# The missing cusp of a Gaussian trion

**Lecturer:** A negative trion has two electrons and one hole. Premises: isotropic parabolic bands, point charges screened by a static dielectric constant $\varepsilon_r$, and a bound ground state with spatial part $\psi$, real, normalised and symmetric in the electrons. I measure the electron positions $\mathbf r_1,\mathbf r_2$ from the hole and set

$$D_1=\nabla_1,\quad D_2=\nabla_2,\quad D_h=-(\nabla_1+\nabla_2).$$

With zero total momentum,

$$H=-\sum_{i}\frac{\hbar^2}{2m_i}D_i^2+\sum_{p}\frac{Q_p}{r_p},\qquad Q_p=\frac{q_iq_j}{4\pi\varepsilon_0\varepsilon_r}.$$

Here $i$ runs over the three particles and $p$ over the three pairs. The reduced mass of a pair is $\mu_p$.

**Student:** And the trial function is a sum of correlated Gaussians,

$$\phi_G=\sum_{k=1}^{n}c_k\exp\Big(-\sum_p\beta_{k,p}r_p^2\Big).$$

If I make one exponent steep enough, why can't I get a cusp?

**Lecturer:** Each $r_p^2$ is a polynomial in the Cartesian coordinates, so a finite sum is smooth everywhere. Let $\mathbf r=r\mathbf n$ be one pair separation. Hold fixed the vector $\mathbf R$ from the pair's centre of mass to the third particle, with $\mathbf R\ne0$. The slope of the spherical average at $r=0$ is

$$\bar\phi_G'(0)=\frac1{4\pi}\int \mathbf n\cdot\nabla_{\mathbf r}\phi_G\big|_{\mathbf r=0}\,d\Omega=0,$$

because the gradient at the origin is one fixed vector and $\int\mathbf n\,d\Omega=0$. Steepness changes the curvature, not this slope.

## What the eigenfunction requires

**Student:** Then show me that the eigenfunction has a different slope.

**Lecturer:** In the variables $\mathbf r,\mathbf R$ the kinetic energy has no cross term, so the Schrödinger equation reads

$$-\frac{\hbar^2}{2\mu_p}\nabla_{\mathbf r}^2\psi+\frac{Q_p}{r}\psi=w.$$

The function $w$ collects the energy, the other two interactions and the $\mathbf R$ derivatives. I use the known regularity of Coulomb eigenfunctions: $\psi$ is bounded and Lipschitz continuous, and $w$ is bounded near $r=0$ at fixed $\mathbf R\neq0$. Integrate over a ball of radius $r$ and apply Gauss's theorem:

$$-\frac{\hbar^2}{2\mu_p}4\pi r^2\bar\psi'(r)+2\pi r^2Q_p\psi(0)=O(r^3).$$

Divide by $r^2$ and let $r\to0$:

$$\bar\psi'(0)=\frac{\mu_pQ_p}{\hbar^2}\psi(0)\equiv-\kappa_p\psi(0),\qquad \kappa_p=-\frac{\mu_pQ_p}{\hbar^2}.$$

This is Kato's cusp condition. For an electron and the hole $\kappa_{eh}=1/a$, with

$$a=\frac{4\pi\varepsilon_0\varepsilon_r\hbar^2}{\mu_{eh}e^2}.$$

For the two electrons $\kappa_{ee}$ is negative. Wherever $\psi(0)\ne0$, the Gaussian sum has the wrong slope.

**Student:** How does that show up in the local energy $E_L=H\phi_G/\phi_G$?

**Lecturer:** Take a coalescence point with $\phi_G\ne0$ and the third particle elsewhere. The second derivatives of $\phi_G$ are finite, so the kinetic part of $E_L$ is bounded. So are the other two interactions. Nothing cancels the remaining term:

$$E_L=\frac{Q_p}{r}+O(1)=\frac{q_iq_j}{4\pi\varepsilon_0\varepsilon_r\,r}+O(1).$$

It goes to $-\infty$ for an electron meeting the hole and to $+\infty$ for two electrons meeting.

## How a largest exponent rounds the cusp

**Student:** But exponentials can be written with Gaussians. Doesn't that contradict you?

**Lecturer:** That takes an integral with unbounded exponents. For $\kappa>0$, writing $\beta=1/u^2$,

$$e^{-\kappa r}=\frac{\kappa}{\sqrt\pi}\int_0^\infty e^{-\kappa^2u^2/4-r^2/u^2}\,du .$$

Stop at a largest exponent $\beta_{\max}$. This removes $0<u<b$, where $b=\beta_{\max}^{-1/2}$. In the removed piece, replacing $e^{-\kappa^2u^2/4}$ by 1 costs $O(\kappa^3b^3)$. The piece is therefore $\kappa b\,g(r/b)+O(\kappa^3b^3)$ with

$$g(x)=\frac1{\sqrt\pi}\int_0^1e^{-x^2/t^2}dt=\frac{e^{-x^2}}{\sqrt\pi}-x\,\mathrm{erfc}\,x .$$

To check the second form, differentiate the integral and substitute $v=x/t$. This gives $g'(x)=-\mathrm{erfc}\,x$, which is also the derivative of the second form, and both forms vanish at infinity. Hence $g(0)=1/\sqrt\pi$ and $g'(0)=-1$, and $g$ dies off within a few units of $x$.

**Student:** My optimiser chooses its own coefficients. It doesn't truncate an integral.

**Lecturer:** Then $b$ is the radius of the rounding it produces. The link $b=\beta_{\max}^{-1/2}$ and the profile $g$ are premises from here on, and I use the same $b$ and $g$ for all three pairs. To isolate the cusp, I take a function that differs from $\psi$ through this rounding alone:

$$\phi=F\psi,\qquad F=e^{U},\qquad U=-b\sum_p\kappa_p\,g(r_p/b).$$

At a pair coalescence, the factor of that pair has logarithmic slope $-\kappa_pg'(0)=+\kappa_p$. This cancels the slope $-\kappa_p$ of $\psi$. The other factors are smooth there, and their gradients average to zero. So $\phi$ has zero averaged slope, like the Gaussian sum. I define the cusp part of the energy error as $\Delta E=E[\phi]-E_0$, where $H\psi=E_0\psi$.

## The energy error

**Student:** The wave function is wrong by order $b$. Energy errors are quadratic, so I expect $b^2$.

**Lecturer:** You have left out the volume. Let's compute it. The product rule and $H\psi=E_0\psi$ give

$$\phi(H-E_0)\phi=-\sum_i\frac{\hbar^2}{2m_i}F\psi\left(2D_iF\cdot D_i\psi+\psi D_i^2F\right)
=-\sum_i\frac{\hbar^2}{2m_i}F\,D_i\cdot(\psi^2D_iF).$$

Integrate by parts. The surface at infinity gives nothing because $\psi$ is bound. Small surfaces around the coalescences give nothing because $D_iF$ is bounded and their area vanishes. Since $D_iF=F\,D_iU$,

$$\Delta E=\frac{\displaystyle\sum_i\frac{\hbar^2}{2m_i}\int F^2\psi^2|D_iU|^2\,d\tau}{\displaystyle\int F^2\psi^2\,d\tau}.$$

**Student:** Where did the Coulomb singularity go?

**Lecturer:** It is inside $H\psi=E_0\psi$, which I used before integrating. The formula holds for any $b$.

Now let $b$ be small. A function of one pair distance has opposite gradients on its two particles, so the masses combine into $1/\mu_p$. The gradient of that pair's term in $U$ has magnitude $|\kappa_p|\,\mathrm{erfc}(r_p/b)$. It is of order $b^0$, but it lives in a volume of order $b^3$. Products of gradients from two different pairs need all three particles close together. Since $\psi$ is bounded, they contribute $O(b^6)$.

Define the contact density of a pair as $P_p=\langle\psi|\delta(\mathbf r_p)|\psi\rangle$. The pair density changes by $O(r)$ away from contact, $F^2=1+O(b)$, and the denominator is $1+O(b^4)$. With $r=bx$,

$$\Delta E=\mathcal K\,b^3+O(b^4),\qquad \mathcal K=C\sum_p\frac{\hbar^2\kappa_p^2}{2\mu_p}P_p,\qquad C=4\pi\int_0^\infty x^2\,\mathrm{erfc}^2x\,dx .$$

**Student:** Can you do that integral?

**Lecturer:** By parts, twice:

$$\int_0^\infty x^2\mathrm{erfc}^2x\,dx=\frac{4}{3\sqrt\pi}\int_0^\infty x^3e^{-x^2}\mathrm{erfc}\,x\,dx
=\frac{4}{3\sqrt\pi}\left[\frac12-\frac1{\sqrt\pi}\int_0^\infty(x^2+1)e^{-2x^2}dx\right].$$

The last integral is $5\sqrt\pi/(8\sqrt2)$, so

$$C=\frac{\sqrt\pi}{3}\left(8-5\sqrt2\right).$$

## The contact density error

**Student:** The contact density is an expectation value too. Why shouldn't it also gain the factor $b^3$?

**Lecturer:** Because the delta function samples the very point where the rounding is largest, with no small volume to dilute it. For one electron–hole pair, put $r_1=0$:

$$\frac{P_{eh}[\phi]}{P_{eh}}=e^{-2\kappa_{eh}b\,g(0)}\left[1+O(b^4)\right].$$

The bracket contains the normalisation and the factors of the other pairs, which differ from 1 by $O(b)$ within a volume $O(b^3)$. Expanding the exponential,

$$\frac{\Delta P_{eh}}{P_{eh}}=-\frac{2}{\sqrt\pi}\frac ba+O(b^2).$$

The rounded function underestimates the electron–hole contact density. Eliminating $b$ between the two leading terms gives

$$\left|\frac{\Delta P_{eh}}{P_{eh}}\right|\simeq\frac{2}{\sqrt\pi\,a}\left(\frac{\Delta E}{\mathcal K}\right)^{1/3}.$$

**Student:** Suppose I pick a cleverer profile than yours.

**Lecturer:** Keep its shape fixed as $b$ shrinks, let it decay as rapidly, and keep $g'(0)=-1$ to remove the cusp. The same steps give $C=4\pi\int_0^\infty x^2g'(x)^2dx>0$, so the energy error remains of order $b^3$. The linear contact error is $-2g(0)b/a$. If you arrange $g(0)=0$, it vanishes and the cube-root law is lost. The law therefore needs $g(0)\neq0$, which the truncated integral satisfies.

## A CdTe trion in numbers

**Student:** Give me numbers, and tell me which ones are CdTe.

**Lecturer:** The static dielectric constant is: $\varepsilon_r=$ 10.2 at 300 K (compiled value, Rakita 2019). The rest are assumed parameters of the model:

- electron mass 0.1 and hole mass 0.4, in units of the free electron mass;
- contact densities $P_{eh}=$ 0.5 $/(\pi a^3)$ for each electron–hole pair and $P_{ee}=$ 0.01 $/(\pi a^3)$ for the electron pair.

They give $a=$ 6.75 nm, $\hbar^2/(2\mu_{eh}a^2)=$ 10.5 meV and $P_{eh}=$ 5.18 × 10⁻⁴ nm⁻³. From the definition of $\kappa_p$, $\kappa_{ee}=-(\mu_{ee}/\mu_{eh})/a$ with $\mu_{ee}=m_e/2$. There are two electron–hole pairs, so

$$\mathcal K=C\,\frac{\hbar^2}{2\mu_{eh}a^2}\left(2P_{eh}+\frac{\mu_{ee}}{\mu_{eh}}P_{ee}\right).$$

The leading terms for two choices of the largest exponent are:

| $\beta_{\max}$ (nm⁻²) | $b$ (nm) | $\Delta P_{eh}/P_{eh}$ (%) | $\Delta E$ (meV) |
|---|---|---|---|
| 4 | 0.500 | −8.36 | 7.48 × 10⁻⁴ |
| 16 | 0.250 | −4.18 | 9.36 × 10⁻⁵ |

Quadrupling the exponent halves $b$. The contact error halves, while the energy error falls to one eighth.

The pair function $f(r)$ is a simple exponential $e^{-r/a}$ with the electron–hole cusp, shown alone and multiplied by that pair's factor in $F$, for $a=$ 6.75 nm and $\beta_{\max}=$ 4 and 16 nm⁻². Both rounded curves start flat and too low at $r=0$. With the larger exponent the deficit at contact is about half as large, and the curve joins the exponential at a shorter distance.

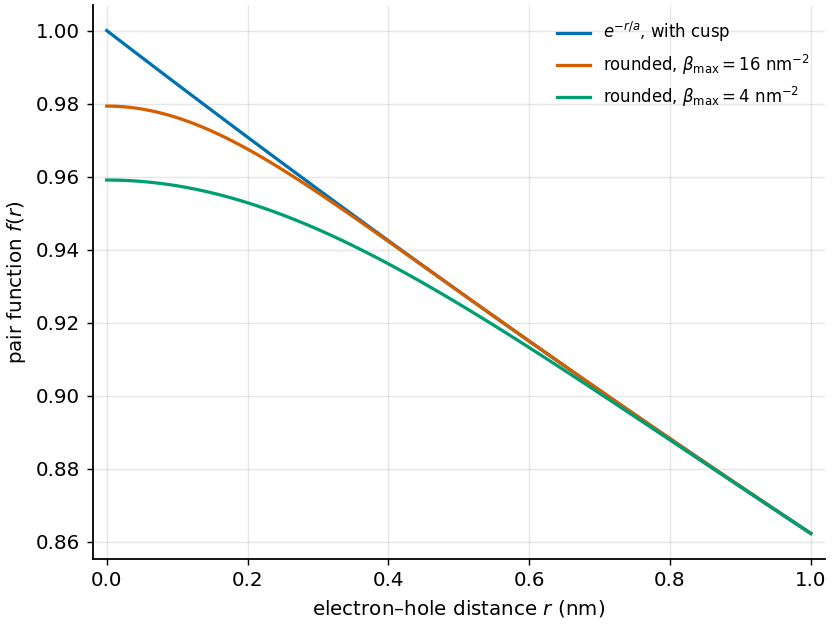

**Student:** So if I want the contact density within 1 %, what energy error must I reach?

**Lecturer:** Solve the contact formula for $b$. The model needs $b=$ 0.0598 nm, or $\beta_{\max}=$ 280 nm⁻². The cusp part of the energy error is then 1.28 × 10⁻⁶ meV. Each further factor of ten in the contact error requires a factor of a thousand in the cusp part of the energy error.